# Heater power of a 16-ring transmitter with fixed and cyclic channel assignment

## Problem

I consider a transmitter in which $N=16$ ring modulators share one bus waveguide and modulate 16 laser lines. The lines are spaced by $d$ = 0.8 nm around $\lambda_0$ = 1550 nm, and each carries $B$ = 50 Gbit/s. Each ring has a heater that must bring one of its resonances to the working point of one line, with no two rings on the same line.

The rings are a model system. I assume a group index $n_g$ = 4, a temperature coefficient of the effective index $\gamma=\partial n_{\rm eff}/\partial T$ = 0.0002 K⁻¹, and a thermal resistance from ring to substrate $R_{\rm th}$ = 4 K/mW. All powers and temperatures below are results for this model, whose premises are these:

1. **Filled period.** All rings have the same free spectral range $F$, and the channels fill it: $F=Nd$.
2. **Rigid row.** The unheated resonances of successive rings are spaced by $d$. The whole row is displaced from the working points by one offset $x$, counted positive toward the red.
3. **Uniform offset.** From die to die, $x$ taken modulo $F$ is uniformly distributed on $[0,F)$.
4. **Red-only heating.** A heater power $P\ge 0$ raises its own ring by $\Delta T=R_{\rm th}P$ and leaves the other rings unchanged. The heaters are the sole heat sources, and the substrate temperature and laser lines are constant.
5. **Linear phase.** The round-trip phase is linear in wavelength and temperature, with the same slopes for every ring, evaluated at $\lambda_0$. The circumference does not depend on temperature.

I want to find:

- **(a)** the circumference of a ring and its red shift per unit heater power;
- **(b)** the mean shift and mean total heater power when ring $j$ must serve channel $j$;
- **(c)** the same quantities when the assignment may be rotated cyclically, and whether another permutation does better;
- **(d)** the settings for a die with $x$ = 3.7 nm, and the fraction of dies that can be tuned if a heater may raise its ring by at most 60 K;
- **(e)** the net saving when the data are rerouted by selector stages, each with an assumed energy cost $\varepsilon$ = 10 fJ per bit;
- **(f)** the changes caused by a narrower offset distribution, by independent ring errors with an assumed uniform distribution between $-a$ and $a$, where $a$ = 0.3 nm, and by a substrate temperature that wanders over a range $\Theta$ = 40 K.

The heater limit applies to part (d) alone.

## Solution

### (a) From heater power to wavelength shift

A ring of circumference $L$ has the round-trip phase $\phi=2\pi n_{\rm eff}L/\lambda$, where $\lambda$ is the vacuum wavelength. With the group index $n_g=n_{\rm eff}-\lambda\,\partial n_{\rm eff}/\partial\lambda$, its derivatives are

$$\frac{\partial\phi}{\partial\lambda}=-\frac{2\pi n_gL}{\lambda^2},\qquad \frac{\partial\phi}{\partial T}=\frac{2\pi\gamma L}{\lambda}.$$

By premise 5 the phase of ring $j$ is therefore

$$\phi_j=\phi_{j0}-\frac{2\pi n_gL}{\lambda_0^2}(\lambda-\lambda_0)+\frac{2\pi\gamma L}{\lambda_0}\,\Delta T, \tag{1}$$

where the constant $\phi_{j0}$ sets the position of the ring in the row. A resonance occurs wherever $\phi_j$ is a multiple of $2\pi$. At fixed temperature, the wavelength step that changes the phase by $2\pi$ is the free spectral range. At fixed phase, the two variable terms of (1) must cancel, which gives the shift $\beta$ per unit temperature rise:

$$F=\frac{\lambda_0^2}{n_gL},\qquad \beta=\frac{\gamma\lambda_0}{n_g}. \tag{2}$$

Since $\gamma>0$, heating moves the whole comb of resonances to the red. I write the shift as

$$s=\beta\,\Delta T=\eta P\ge 0,\qquad \eta=\beta R_{\rm th}. \tag{3}$$

The data give:

- $F=Nd$ = 16 × 0.8 nm = 12.8 nm;
- $L=\lambda_0^2/(n_gF)$ = (1550 nm)² / (4 × 12.8 nm) = 46.9 µm, a radius of 7.47 µm;
- $\beta$ = 0.0002 K⁻¹ × 1550 nm / 4 = 0.0775 nm/K;
- $\eta$ = 0.0775 nm/K × 4 K/mW = 0.310 nm/mW.

Moving one ring through a whole period takes a temperature rise $F/\beta$ = 165 K and a power $P_F=F/\eta$ = 41.3 mW. I use $P_F$ as the scale for all heater powers.

### (b) Fixed channels

I number rings and channels from 0 to $N-1$, from blue to red. The working point of channel $i$ is $\Lambda_i=\Lambda_0+id$. Any common detuning between a resonance and its laser line that the modulator needs is included in $\Lambda_0$. The unheated resonances of ring $j$ lie at

$$\Lambda_0+jd+x+mF,\qquad m\ \text{integer}.$$

For a real $u$ and a period $p>0$ I define $u\bmod p=u-p\lfloor u/p\rfloor$, which lies in $[0,p)$ for either sign of $u$. Ring $j$ serves channel $i$ when $jd+x+s$ and $id$ differ by a multiple of $F$. The power grows with $s$, so I take the smallest non-negative solution:

$$s_{j\to i}=\big[(i-j)d-x\big]\bmod F. \tag{4}$$

With fixed channels $i=j$, and every ring needs the same shift, which I call $z$:

$$z=(-x)\bmod F.$$

For $0<x<F$ this is $z=F-x$. A row that sits just to the red of its working points cannot be pulled back, so each ring must bring up its next resonance from almost a full period away. The map from $x$ to $F-x$ preserves the uniform distribution, and the mean over dies is

$$\langle s\rangle_{\rm fix}=\frac1F\int_0^F(F-x)\,dx=\frac F2. \tag{5}$$

The variance is $F^{-1}\int_0^F(z-F/2)^2\,dz=F^2/12$. The total heater power of a die is $Nz/\eta$, with mean

$$\langle P\rangle_{\rm fix}=\frac{NF}{2\eta}=\frac{NP_F}{2}. \tag{6}$$

The mean shift is 6.40 nm, and the mean power is 16 × 6.40 nm / (0.310 nm/mW) = 330 mW. Dividing by the total rate $NB$ = 800 Gbit/s gives 413 fJ per bit. Because all rings on a die share the same $z$, their standard deviations add linearly, and that of the total power is $NP_F/\sqrt{12}$.

### (c) Cyclic reassignment

I now let ring $j$ serve channel $i=(j-k)\bmod N$, with one rotation index $k\in\{0,\dots,N-1\}$ chosen for each die. The difference $i-j$ is either $-k$ or $N-k$. By premise 1, the extra $Nd$ in the second case equals $F$ and drops out of (4). The rings that wrap around the end of the grid thus need the same shift as the others:

$$s_k=(z-kd)\bmod F.$$

To minimise over $k$, I split $z$ into whole channel spacings and a remainder,

$$z=qd+r,\qquad q=\lfloor z/d\rfloor,\qquad r=z\bmod d. \tag{7}$$

Here $q$ is one of $0,\dots,N-1$ and $0\le r<d$. Substitution gives

$$s_k=r+d\,\big[(q-k)\bmod N\big].$$

As $k$ runs through its values, the shift takes each of the values $r,\ r+d,\ \dots,\ r+(N-1)d$ once. The best rotation is $k=q$, and its shift is $r$.

No other permutation does better. Reducing (4) modulo $d$ shows that every shift from any ring to any channel equals $r$ plus a non-negative multiple of $d$. Each ring therefore needs at least $r$, and the rotation $k=q$ reaches this bound for all rings at once.

For the mean I divide the range of $z$ into its $N$ cells of width $d$:

$$\langle s\rangle_{\rm cyc}=\frac1F\sum_{q=0}^{N-1}\int_{qd}^{(q+1)d}(z-qd)\,dz=\frac{Nd^2}{2F}=\frac{F}{2N}. \tag{8}$$

Each cell contributes the same constant density, so $r$ is uniform on $[0,d)$, with variance $d^2/12$. The mean total power is

$$\langle P\rangle_{\rm cyc}=\frac N\eta\,\frac{F}{2N}=\frac{P_F}{2},\qquad \frac{\langle P\rangle_{\rm fix}}{\langle P\rangle_{\rm cyc}}=N. \tag{9}$$

The ratio contains neither $\eta$ nor $F$, so it is independent of the assumed ring parameters. At fixed $F$ and $\eta$, the mean power of the whole cyclic row is also independent of $N$: it equals the mean power of a single ring tied to a fixed channel.

The mean shift is now 12.8 nm / 32 = 0.400 nm, and the mean power is 16 × 0.400 nm / (0.310 nm/mW) = 20.6 mW. The mean saving is $(N-1)P_F/2$ = 310 mW, or 93.75 % of the fixed-channel power.

| Quantity | Fixed | Cyclic |
|---|---|---|
| Mean shift per ring (nm) | 6.40 | 0.400 |
| Mean temperature rise (K) | 82.6 | 5.16 |
| Least upper bound of the rise (K) | 165 | 10.3 |
| Mean total heater power (mW) | 330 | 20.6 |
| Standard deviation of that power (mW) | 191 | 11.9 |
| Least upper bound of that power (mW) | 661 | 41.3 |
| Mean heater energy per bit (fJ) | 413 | 25.8 |

### (d) One die, and the tunable fraction

For $x$ = 3.7 nm the fixed assignment needs $z$ = 12.8 nm − 3.7 nm = 9.10 nm. Each ring is heated by 117 K, and the row draws 470 mW.

Equation (7) gives $q$ = 11 and $r$ = 0.300 nm. With the rotation $k=q$, ring 0 moves from 3.7 nm to 4 nm above $\Lambda_0$, which is the working point of channel 5. Ring 11 ends at 12.8 nm above $\Lambda_0$. That is one period, so its neighbouring resonance serves channel 0. Each ring is heated by 3.87 K, and the row draws 15.5 mW.

The power ratio on this die is $z/r$ = 30.3, which is larger than 16. The factor $N$ in (9) is a ratio of two means, while the ratio on a single die is $1+qd/r$. A die with $q=0$ gains nothing from rotation, and such dies occur with probability $1/N$.

A limit $\Delta T_{\max}$ on the rise allows shifts up to $s_{\max}=\beta\,\Delta T_{\max}$ = 0.0775 nm/K × 60 K = 4.65 nm. Since $z$ and $r$ are uniform on $[0,F)$ and $[0,d)$, the tunable fractions are

$$Y_{\rm fix}=\min\!\left(1,\frac{s_{\max}}{F}\right),\qquad Y_{\rm cyc}=\min\!\left(1,\frac{Ns_{\max}}{F}\right). \tag{10}$$

With fixed channels, 36.3 % of the dies can be tuned. With rotation all of them can, because $s_{\max}$ exceeds $d$.

### (e) Paying for the rerouting

I require data lane $i$ to leave the transmitter on channel $i$, so the lanes must be rotated before they reach the ring drivers. I model the router as a chain of stages, each of which either passes all lanes straight through or rotates them by a set amount. I add the stages in the order of rotations by 8, 4, 2 and 1 channels.

The first $\ell$ stages provide $K=2^\ell$ rotations, whose indices are the multiples of $N/K$. The available shifts then form a ladder of step $F/K$. Repeating (7) and (8) with $F/K$ in place of $d$ gives

$$s=z\bmod\frac FK,\qquad \langle s\rangle=\frac{F}{2K}. \tag{11}$$

This reduces to (5) for $K=1$ and to (8) for $K=N$. Every bit crosses every installed stage, so one stage draws $P_{\rm st}=\varepsilon NB$ = 10 fJ/bit × 800 Gbit/s = 8 mW. The mean power of heaters and router together is

$$P(\ell)=\frac{NP_F}{2^{\ell+1}}+\ell P_{\rm st},\qquad \ell=0,\dots,4. \tag{12}$$

| Stages $\ell$ | Rotations $K$ | Heaters (mW) | Router (mW) | Sum (mW) |
|---|---|---|---|---|
| 0 | 1 | 330 | 0 | 330 |
| 1 | 2 | 165 | 8 | 173 |
| 2 | 4 | 82.6 | 16 | 98.6 |
| 3 | 8 | 41.3 | 24 | 65.3 |
| 4 | 16 | 20.6 | 32 | 52.6 |

Stage $\ell$ halves the remaining heater power and thereby saves $NP_F/2^{\ell+1}$. It lowers the sum if this saving exceeds $P_{\rm st}$. The fourth stage saves the least, $P_F/2$, and breaks even at $\varepsilon=P_F/(2NB)$ = 25.8 fJ per bit. The assumed cost is below that value, so all four stages pay. The net saving is 278 mW, and the mean power falls by a factor of 6.27.

Compared with fixed channels, a router of one to four stages lowers the mean power (12) only while its stages are cheap enough, as the plot against $\varepsilon$ shows for $N$ = 16 and $B$ = 50 Gbit/s. The full router gives the lowest curve up to 25.8 fJ per bit, where three stages take over, and each further doubling of the cost removes one more stage from the best choice. Above 206 fJ per bit, the fixed assignment draws the least power.

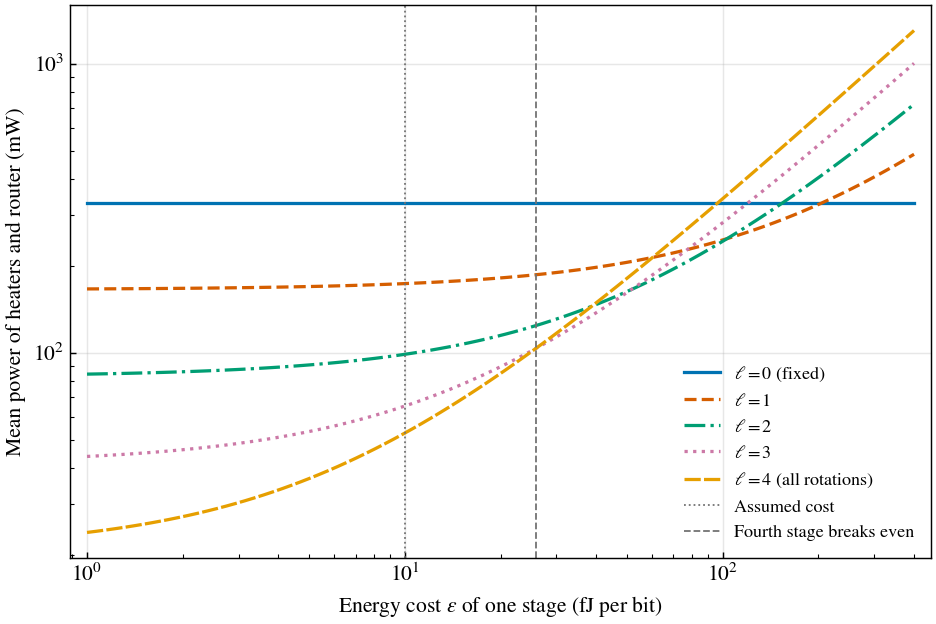

### (f) Changing the premises

In this part I allow all 16 rotations and count heater power without the router, unless I say otherwise.

**A narrower offset.** I replace premise 3 by an offset that is uniform on $(-Md,0]$, with $M$ an integer between 1 and $N$. The row then starts on the blue side of its working points, and $z=-x$ is uniform on $[0,Md)$. The fixed assignment needs a mean shift $Md/2$. The range of $z$ still consists of whole cells, so the cyclic assignment needs $d/2$, and the ratio of the means is $M$. For $M=4$ the mean powers are 82.6 mW and 20.6 mW. For $M=N$ the spread fills the period, and the ratio of the means is $N$, as in (9).

**Errors of single rings.** I restore premise 3 and relax premise 2 by giving ring $j$ the offset $x+e_j$. The errors $e_j$ are independent of each other and of $x$, and uniform on $[-a,a]$. I require $2a\le d$, which the data satisfy.

With fixed channels, ring $j$ needs $(-x-e_j)\bmod F$. For any given $e_j$ this is uniform on $[0,F)$, so the mean remains $F/2$.

For the cyclic assignment I call the largest error on the die $e_{\max}$. I move the ring with that error to the nearest working point on its red side and make the other rings follow with the same rotation:

$$s_j=y+e_{\max}-e_j,\qquad y=(-x-e_{\max})\bmod d. \tag{13}$$

All these shifts are non-negative. Ring $j$ ends at $\Lambda_0+jd+(x+e_{\max}+y)$, and the bracket is a multiple of $d$ common to all rings, so (13) is a valid rotation.

To show that it has the least total shift, I call its total $S$ and compare it with any other one-to-one assignment in two steps. First, I sum (4) over the rings, with $x+e_j$ in place of $x$. The terms $(i-j)d$ cancel for any permutation, so every total equals $-Nx-\sum_je_j$ modulo $F$. Two totals therefore differ by a multiple of $F$.

Second, a change of channel alters the shift of a ring by a multiple of $d$. Since $y<d$ and $e_{\max}-e_j\le 2a\le d$, each $s_j$ in (13) is below $2d$ and can fall by at most $d$. The ring with the largest error has $s_j=y<d$, and its shift cannot fall at all. Any total is thus at least $S-(N-1)d$, which exceeds $S-F$. Together with the first step, this excludes every total below $S$.

For the mean I need $\langle e_{\max}\rangle$. The probability that all $N$ errors lie below a value $e$ in $[-a,a]$ is $[(e+a)/2a]^N$. Integration by parts gives

$$\langle e_{\max}\rangle=a-\int_{-a}^{a}\left(\frac{e+a}{2a}\right)^{N}de=a\,\frac{N-1}{N+1}.$$

For any given errors $y$ is uniform on $[0,d)$, and each $e_j$ has zero mean. Averaging (13) then yields

$$\langle s\rangle_{\rm cyc}=\frac{F}{2N}+a\,\frac{N-1}{N+1}. \tag{14}$$

In numbers this is 0.400 nm + 0.265 nm = 0.665 nm, for a mean total power of 34.3 mW.

**A wandering substrate temperature.** I now relax the constant substrate temperature of premise 4. The substrate lies a variable amount $\theta$ below its highest temperature, with $\theta$ uniform on $[0,\Theta]$ over time, while the laser lines stay put. I define the offsets at the highest temperature and require each ring to keep its channel and its resonance order during operation.

Cooling by $\theta$ moves every unheated resonance to the blue by $\beta\theta$. A ring that needs the shift $s$ at the highest temperature therefore needs $s+\beta\theta$. This is non-negative over the whole range if $s\ge0$, so the best assignment is the one already found, evaluated at $\theta=0$. The time average adds the same amount to both schemes:

$$b=\frac1\Theta\int_0^\Theta\beta\theta\,d\theta=\frac{\beta\Theta}{2}.$$

Here $b$ = 0.0775 nm/K × 40 K / 2 = 1.55 nm, which is larger than the cyclic mean shift (14). With ring errors and temperature range together, the mean total powers are

$$\langle P\rangle_{\rm fix}=\frac N\eta\left(\frac F2+\frac{\beta\Theta}{2}\right),\qquad \langle P\rangle_{\rm cyc}=\frac N\eta\left(\frac F{2N}+a\,\frac{N-1}{N+1}+\frac{\beta\Theta}{2}\right). \tag{15}$$

| Case | Fixed (mW) | Cyclic (mW) | Ratio | Saving (mW) |
|---|---|---|---|---|
| Rigid row, constant substrate | 330 | 20.6 | 16 | 310 |
| Ring errors | 330 | 34.3 | 9.63 | 296 |
| Temperature range | 410 | 101 | 4.08 | 310 |
| Both | 410 | 114 | 3.59 | 296 |

The temperature term lowers the ratio but cancels in the difference of the two powers in (15):

$$\langle P\rangle_{\rm fix}-\langle P\rangle_{\rm cyc}=\frac{N-1}{\eta}\left(\frac F2-\frac{Na}{N+1}\right). \tag{16}$$

For the model transmitter this difference is 296 mW. It exceeds the 32 mW drawn by the four selector stages, and leaves a net mean saving of 264 mW, or 330 fJ per bit.